# Structure factor classes of the zinc blende lattice

## Statement

The zinc blende structure has a cubic cell of edge $a$ with four atoms A and four atoms B. In units of $a$, the A atoms occupy the face-centring positions

$$\mathbf t=(0,0,0),\ (0,\tfrac12,\tfrac12),\ (\tfrac12,0,\tfrac12),\ (\tfrac12,\tfrac12,0),$$

and the B atoms occupy the positions $\mathbf t+\mathbf d$, with $\mathbf d=(\tfrac14,\tfrac14,\tfrac14)$. Reflections are indexed $hkl$ on this cell. The indices are *unmixed* if they are all even or all odd, zero counting as even, and *mixed* otherwise. Write $S=h+k+l$, and let $n$ be any integer.

Let $f_A$ and $f_B$ be the real atomic scattering factors at the reflection concerned, thermal motion included. The structure factor $F$ of the cubic cell, in units of the amplitude scattered by one free electron, then falls into four classes. The diamond structure is the case $f_A=f_B=f$.

| Class | Indices | $\lvert F\rvert^2$, zinc blende | $\lvert F\rvert^2$, diamond | Examples |
|---|---|---|---|---|
| Sum | all even, $S=4n$ | $16(f_A+f_B)^2$ | $64f^2$ | 220, 400 |
| Difference | all even, $S=4n+2$ | $16(f_A-f_B)^2$ | $0$ | 200, 222 |
| Quadrature | all odd ($S$ odd) | $16(f_A^2+f_B^2)$ | $32f^2$ | 111, 311 |
| Extinct | mixed | $0$ | $0$ | 100, 110 |

The class is fixed by the remainder of $N=h^2+k^2+l^2$ on division by 8. All reflections that contribute to one line of a polycrystalline film therefore belong to the same class.

## Premises

1. **Kinematic scattering.** A monochromatic plane wave of wavelength $\lambda$ is scattered once and elastically, without attenuation or refraction, and is observed in the far field.
2. **Rigid spherical atoms.** The electron density is a sum of spherically symmetric atomic densities. Every site is occupied, and atoms of one kind are identical.
3. **Free-electron response.** Each electron scatters with the Thomson amplitude, so the atomic factors contain no dispersion corrections.
4. **Isotropic vibration.** The displacement of an atom of kind $j$ has an isotropic Gaussian distribution with mean square $u_j^2$ along each axis. The Bragg intensity is the squared modulus of the thermally averaged amplitude.
5. **Large grains.** A grain is an unstrained block of whole cells, taken in the limit of many cells along each edge.

## Proof

### Step 1. Separating the cell from the lattice

Waves are written as $\exp[i(\omega t-\mathbf K\cdot\mathbf r)]$. The incident and scattered wave vectors $\mathbf K_0$ and $\mathbf K$ have length $2\pi/\lambda$ and enclose the angle $2\theta$. The scattering vector $\mathbf q=\mathbf K-\mathbf K_0$ thus has length $q=(4\pi/\lambda)\sin\theta$.

An electron at $\mathbf r$ receives the incident wave with the phase factor $e^{-i\mathbf K_0\cdot\mathbf r}$, and its path to the detector adds the factor $e^{i\mathbf K\cdot\mathbf r}$. By premises 1 and 3, the mean amplitude from the mean electron density $\rho$ is

$$\mathcal A(\mathbf q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r. \tag{1}$$

By premise 2, $\rho$ is a sum of mean atomic densities centred at $\mathbf R+\mathbf r_j$, where $\mathbf R$ is the origin of a cell and $\mathbf r_j$ is a site within it. Shifting the integration variable to the centre of each atom extracts the factor $e^{i\mathbf q\cdot(\mathbf R+\mathbf r_j)}$ and leaves the Fourier transform $f_j$ of that atom's mean density. Hence

$$\mathcal A=F\,D,\qquad F=\sum_j f_j\,e^{i\mathbf q\cdot\mathbf r_j},\qquad D=\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}. \tag{2}$$

For a grain of $N_c=L_1L_2L_3$ cells, $D$ is a product of three geometric series, and

$$|D|^2=\prod_{\alpha=1}^{3}\frac{\sin^2(L_\alpha q_\alpha a/2)}{\sin^2(q_\alpha a/2)}. \tag{3}$$

This function has peaks of height $N_c^2$, with widths proportional to $1/L_\alpha$, at

$$\mathbf q=\frac{2\pi}{a}(h,k,l),\qquad\text{so that}\qquad \sin\theta=\frac{\lambda\sqrt N}{2a}. \tag{4}$$

When $|D|^2$ is integrated over one reciprocal cell, the cross terms $e^{i\mathbf q\cdot(\mathbf R-\mathbf R')}$ with $\mathbf R\ne\mathbf R'$ give zero, and each of the $N_c$ diagonal terms gives $(2\pi/a)^3$. In the limit of premise 5, each peak of $|\mathcal A|^2$ is therefore a delta function of weight $N_c(2\pi/a)^3|F|^2$, with $F$ evaluated at the point (4).

### Step 2. The atomic factors are real

The average of $e^{i\mathbf q\cdot\mathbf r}$ over the directions of $\mathbf r$ is $\sin(qr)/(qr)$. A spherical atom at rest, with density $\rho_j(r)$, thus has the factor

$$f_j^0(q)=4\pi\int_0^\infty\rho_j(r)\,\frac{\sin qr}{qr}\,r^2\,dr. \tag{5}$$

A rigid displacement $\mathbf x$ multiplies this by $e^{i\mathbf q\cdot\mathbf x}$. With one axis chosen along $\mathbf q$, the average over the distribution of premise 4 is a single Gaussian integral, which is evaluated by completing the square:

$$f_j=f_j^0\int_{-\infty}^{\infty}\frac{e^{-x^2/2u_j^2}}{\sqrt{2\pi u_j^2}}\,e^{iqx}\,dx=f_j^0(q)\,e^{-q^2u_j^2/2}. \tag{6}$$

Both factors on the right are real and depend on $\mathbf q$ through its length alone.

### Step 3. Factorising the sum over the cell

At the point (4), a site with fractional coordinates $(x,y,z)$ has the phase factor $e^{2\pi i(hx+ky+lz)}$. The four positions $\mathbf t$ give $1$, $(-1)^{k+l}$, $(-1)^{h+l}$ and $(-1)^{h+k}$. Each B atom has the phase factor of its A partner multiplied by that of $\mathbf d$, which is $e^{i\pi S/2}=i^S$. The eight terms of $F$ therefore combine into

$$F=\left[1+(-1)^{k+l}+(-1)^{h+l}+(-1)^{h+k}\right]\left(f_A+i^Sf_B\right). \tag{7}$$

For unmixed indices, the sums $k+l$, $h+l$ and $h+k$ are all even, and the square bracket equals 4. For mixed indices, two indices share a parity and the third has the other. One of the three sums is then even and two are odd, so the bracket equals $1+1-1-1=0$. Mixed reflections vanish whatever the values of $f_A$ and $f_B$.

### Step 4. The three unmixed classes

Three even indices have an even sum, and three odd indices have an odd sum. Since $i^S$ has period 4 in $S$, the following cases exhaust the unmixed reflections:

$$F=\begin{cases}4(f_A+f_B), & S=4n,\\ 4(f_A-f_B), & S=4n+2,\\ 4(f_A\pm if_B), & S=4n\pm1.\end{cases} \tag{8}$$

The two sublattices scatter in phase in the first case, in antiphase in the second and in quadrature in the third. By Step 2 the factors are real, so the first two cases give $|F|^2=16(f_A\pm f_B)^2$. The third gives

$$|F|^2=16(f_A+if_B)(f_A-if_B)=16(f_A^2+f_B^2)$$

for either sign. This proves the zinc blende column of the table.

### Step 5. The diamond extinctions

In the diamond structure both sublattices carry the same atom with the same mean square displacement, so (6) gives $f_A=f_B=f$. Equation (8) becomes $F=8f$, $F=0$ and $F=4(1\pm i)f$, with squared moduli $64f^2$, $0$ and $32f^2$. In addition to the mixed reflections, the all-even reflections with $S=4n+2$ are thus extinct. This proves the diamond column.

### Step 6. One class for each line

By (4), reflections with the same $N$ share a Bragg angle, and by (6) they share the atomic factors. Their class follows from $N$:

- An odd square is $(2p+1)^2=4p(p+1)+1$ with integer $p$. It leaves the remainder 1 on division by 8, because $p(p+1)$ is even. Three odd indices therefore give $N\equiv3\pmod 8$.
- Three even indices $(2h',2k',2l')$ give $N=4(h'^2+k'^2+l'^2)$. An integer has the parity of its square, so $N/4$ has the parity of $h'+k'+l'=S/2$. Hence $S=4n$ corresponds to $N\equiv0$, and $S=4n+2$ to $N\equiv4\pmod 8$.
- Mixed indices contain one or two odd numbers, so $N\equiv1$ or $2\pmod 4$.

These sets of remainders do not overlap, which proves the last part of the statement. Diamond lines require $N\equiv0$ or $3\pmod 8$. The first three have $N=3$, 8 and 11 and are the 111, 220 and 311 lines.

## Consequences

### Complex atomic factors

Equations (7) and (8) were obtained without using the reality of the factors. If premise 3 is relaxed to allow complex $f_A(q)$ and $f_B(q)$, the mixed reflections still vanish and the even classes become $16|f_A\pm f_B|^2$. Expanding the squared modulus for the odd class gives

$$|F|^2=16\left[|f_A|^2+|f_B|^2\pm2\,\mathrm{Im}(f_Af_B^*)\right],\qquad S=4n\pm1. \tag{9}$$

Reversing all three indices exchanges the two signs. The odd reflections $hkl$ and $\bar h\bar k\bar l$ then differ in intensity whenever $\mathrm{Im}(f_Af_B^*)\ne0$, and their mean is $16(|f_A|^2+|f_B|^2)$. For $f_A=f_B$ the last term of (9) is zero, so the diamond column holds with $|f|^2$ in place of $f^2$.

### Line intensities of a randomly oriented film

Add to premises 1 to 5 that the grains are randomly oriented, that their intensities add, and that the beam is unpolarised. The Thomson cross-section per solid angle of a grain is then $r_e^2P|\mathcal A|^2$, where $r_e$ is the classical electron radius and $P=(1+\cos^22\theta)/2$.

Let the multiplicity $m$ be the number of index triples with a given $N$. Averaging over orientations spreads each of these $m$ peaks uniformly over a sphere of area $4\pi q^2$. In a scan of the scattering angle, $dq=(2\pi/\lambda)\cos\theta\,d(2\theta)$. With the peak weight from Step 1, the cross-section per solid angle, integrated over $2\theta$ across the line, is

$$J=r_e^2P\,N_{\rm tot}\left(\frac{2\pi}{a}\right)^3\frac{m|F|^2}{4\pi q^2}\,\frac{\lambda}{2\pi\cos\theta}, \tag{10}$$

where $N_{\rm tot}$ is the number of irradiated cells.

Take a symmetric scan, in which a beam of cross-sectional area $C$ meets a film of thickness $\tau$ at the glancing angle $\theta$ and falls wholly on it. The irradiated area is $C/\sin\theta$, so $N_{\rm tot}=C\tau/(a^3\sin\theta)$. Inserting this and $q=(4\pi/\lambda)\sin\theta$ into (10) gives

$$J=\frac{r_e^2\,C\tau\lambda^3}{16\pi a^6}\;m\,|F|^2\,G(\theta),\qquad G(\theta)=\frac{1+\cos^22\theta}{2\sin^3\theta\cos\theta}. \tag{11}$$

The prefactor is common to all lines, so their relative intensities are those of $m|F|^2G$.

## Numerical illustration: a polycrystalline silicon gate film

The gate film is modelled as randomly oriented silicon grains of the diamond structure, with an assumed cell edge of 0.54 nm. It is scanned symmetrically at a wavelength of 0.154 nm and a temperature $T$ of 300 K.

The electrons of each atom are assumed to form two concentric Gaussian clouds. The inner cloud holds $Z_1$ = 10 electrons with an assumed standard deviation per axis of $\sigma_1$ = 0.016 nm. The outer cloud holds $Z_2$ = 4 electrons with an assumed $\sigma_2$ = 0.08 nm. The results below belong to this model. Each cloud transforms like the Gaussian in (6), so

$$f=\left(Z_1e^{-q^2\sigma_1^2/2}+Z_2e^{-q^2\sigma_2^2/2}\right)e^{-q^2u^2/2}. \tag{12}$$

The vibrations are described by the Debye model. A harmonic oscillator of mass $M$ and frequency $\Omega$ in thermal equilibrium has the mean square displacement $(\hbar/2M\Omega)\coth(\hbar\Omega/2k_BT)$. Averaging this over the normalised spectrum $3\Omega^2/\Omega_D^3$ up to $\Omega_D=k_B\Theta/\hbar$, with $y=\Omega/\Omega_D$, gives

$$u^2=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1y\coth\frac{y\Theta}{2T}\,dy. \tag{13}$$

With $M$ = 28.085 amu and the compiled Debye temperature of silicon, $\Theta$ = 645 K (Råsander 2015), the root mean square displacement is $u$ = 0.00648 nm.

The multiplicities follow by counting signs and positions. The 111 line has 8 choices of sign. The 220 line has 3 positions for the zero and 4 choices of sign, and the 311 line has 3 positions for the index 3 and 8 choices of sign. Equations (4), (8), (11) and (12) then give:

| Quantity | 111 | 220 | 311 |
|---|---|---|---|
| Class | quadrature | sum | quadrature |
| $\lvert F\rvert^2/f^2$ | 32 | 64 | 32 |
| $m$ | 8 | 12 | 24 |
| $2\theta$ (degrees) | 28.6 | 47.6 | 56.4 |
| $f$ | 10.49 | 8.63 | 8.04 |
| $\lvert F\rvert^2$ | 3520 | 4770 | 2070 |
| $G$ | 60.7 | 12.1 | 7.00 |
| $J/J_{111}$ | 1 | 0.406 | 0.204 |

The products $m|F|^2/f^2$, which are fixed by the structure, stand in the ratio $1:3:3$. The 220 reflection has the largest $|F|^2$ of the three, 1.35 times that of 111, because its in-phase factor of 2 outweighs the decrease of $f^2$. The 111 line is nevertheless the strongest, since its angular factor $G$ is 5.00 times that of 220 and 8.66 times that of 311. The difference-class lines 200 and 222 would lie at $2\theta$ = 33.1° and 59.2°; because $f_A=f_B$, the model film has no Bragg intensity at either angle.

How much of a reflection's $|F|^2$ is set by its class, and how much by its angle? The plot shows $|F|^2$ of the sum and quadrature classes against $2\theta$, with $f$ from (12) at $\lambda$ = 0.154 nm and $T$ = 300 K, and marks the five reflections at their Bragg angles. Both curves fall with angle but stay a factor of 2 apart, so 220 on the upper curve lies above 111 and 311 on the lower one, while 200 and 222 lie at zero.

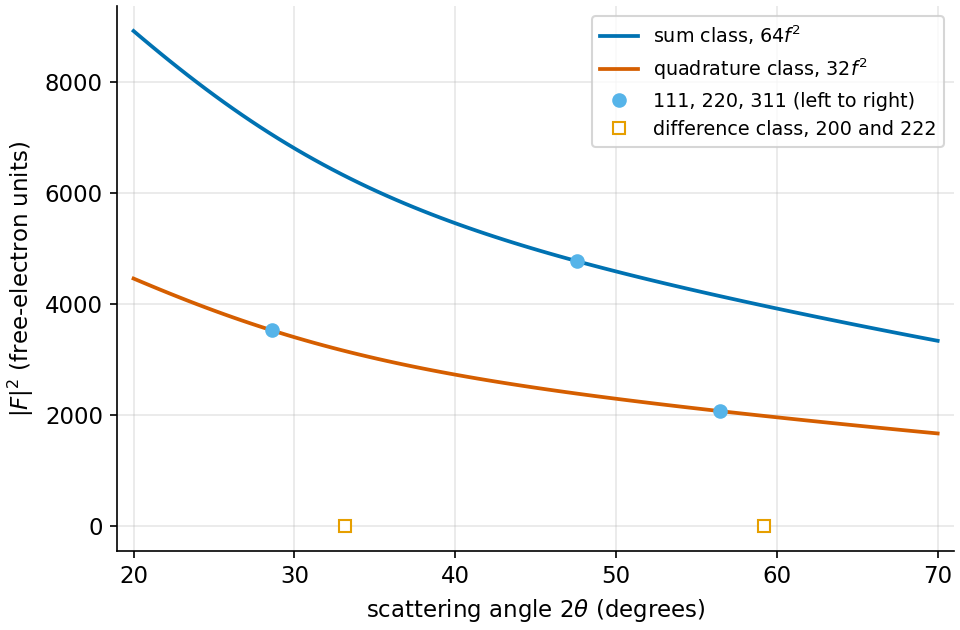

